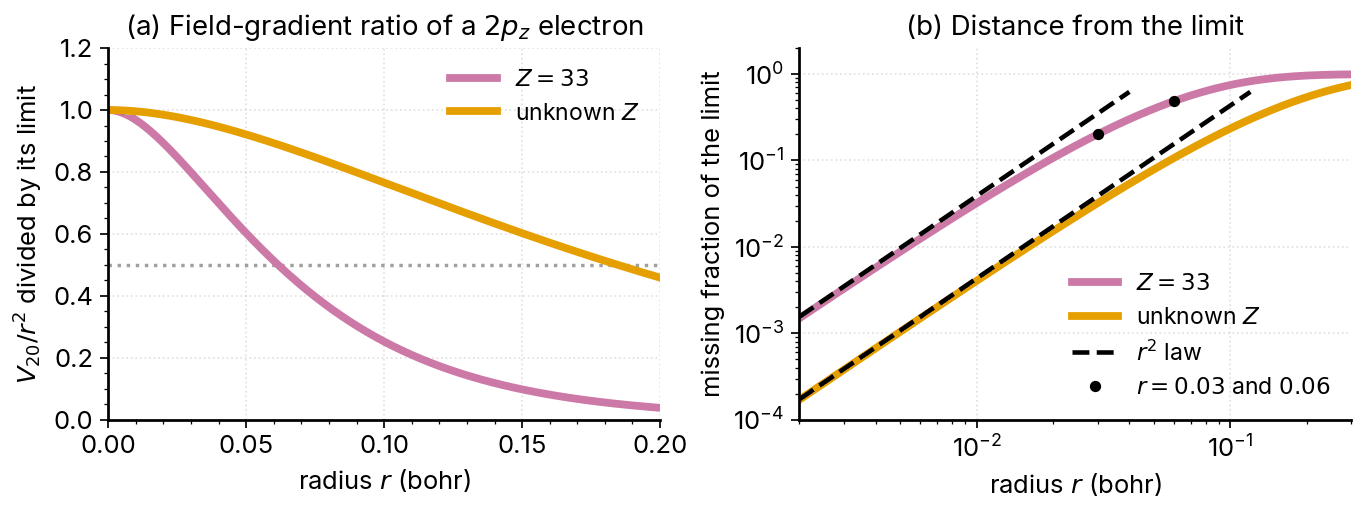

**Prediction: if the unknown nuclear charge is doubled, the orange curve in panel (a) will meet the dotted line at half its present radius, still to the right of the pink crossing.**

Both curves describe a single $2p_z$ electron bound to a bare nucleus of charge $Z$, treated nonrelativistically. $V_{20}$ is the part of its electrostatic potential with the angular shape $3\cos^2\theta-1$. As $r\to0$, $V_{20}/r^2$ gives the field gradient at the nucleus.

This orbital has only one length scale, $a_0/Z$, where $a_0$ is the bohr radius. Once divided by its limit, the ratio can therefore depend only on the product $Zr$. Equal heights in panel (a) mean equal $Zr$, so the crossings of the dotted line reveal the hidden charge:

$$Z_{\text{unknown}}=33\,\frac{r_{\text{pink}}}{r_{\text{orange}}}.$$

Read the two radii. The orange one is about three times the pink one, which gives $Z\approx11$. The doubled charge is then 22.

The present orange curve already contains the new one: to find the new height at any $r$, read the old height at $2r$. At $r=0.06$ bohr, for example, look at 0.12. The ratio there is about 0.70, so the missing fraction will be 0.30, compared with about 0.11 now.

That is an increase by a factor of nearly 3. In panel (b), however, the lower dashed line must rise by a factor of 4, because the missing fraction close to the nucleus grows as $(Zr)^2$. The orange curve will follow it by the full factor only at the far left. Farther out the rise must shrink, since the missing fraction is levelling off towards 1.

One large change will stay invisible. The limit itself grows as $Z^3$, so the field gradient at the nucleus will be eight times larger, yet the new curve in panel (a) will still start at 1.